Arsenic clustering in a 200 nm silicon layer at 750 °C ejects silicon atoms into interstitial positions, and boron just below the layer diffuses almost in proportion to their supersaturation $I$ (concentration divided by its equilibrium value). The interstitials can escape directly to the surface or wait in dislocation loops, which hold $I$ at a level $S_L$ while they last. Which option slows boron more depends on when you ask. In this model calculation, the lead passes from the dark blue curve to the green one where they cross.

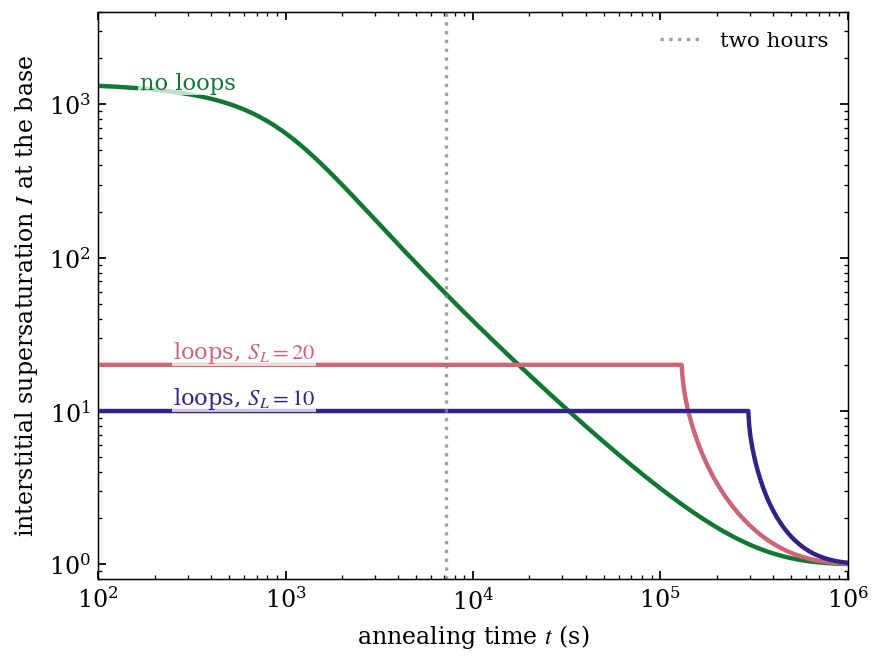

**Prediction: replace the loops by more stable ones, with $S_L=5$.** The new curve should run flat at 5, half the height of the dark blue plateau. Its length follows from the two plateaus already drawn. Multiply each plateau's excess, $S_L-1$, by the time at which it ends:

- salmon: $19\times1.3\times10^5\ \mathrm{s}\approx2.5\times10^6\ \mathrm{s}$
- dark blue: $9\times3.0\times10^5\ \mathrm{s}=2.7\times10^6\ \mathrm{s}$

The products nearly agree because escape to the surface is driven by the excess, and the stock to be drained is almost the same. It grows slightly at lower $S_L$, since a weaker supersaturation lets more arsenic cluster. Allowing about $2.8\times10^6$ s for the new case and dividing by 4 puts the end of its plateau near $7\times10^5$ s.

The choice then divides as follows:

- **Slowest boron diffusion early:** the new loops, until the green curve falls through 5 at about $6\times10^4$ s.
- **Slowest boron diffusion later:** no loops. At the right edge, the $S_L=5$ curve should be the highest of all.
- **Least accumulated spreading at $10^5$ s:** still the new loops, because boron present from the start also keeps the effect of the green curve's early peak.

The forecast assumes loops present from the start, with fast exchange and a fixed $S_L$, constant interstitial transport, and no vacancies consuming interstitials. Recombination with vacancies would bring the end of the plateau forward.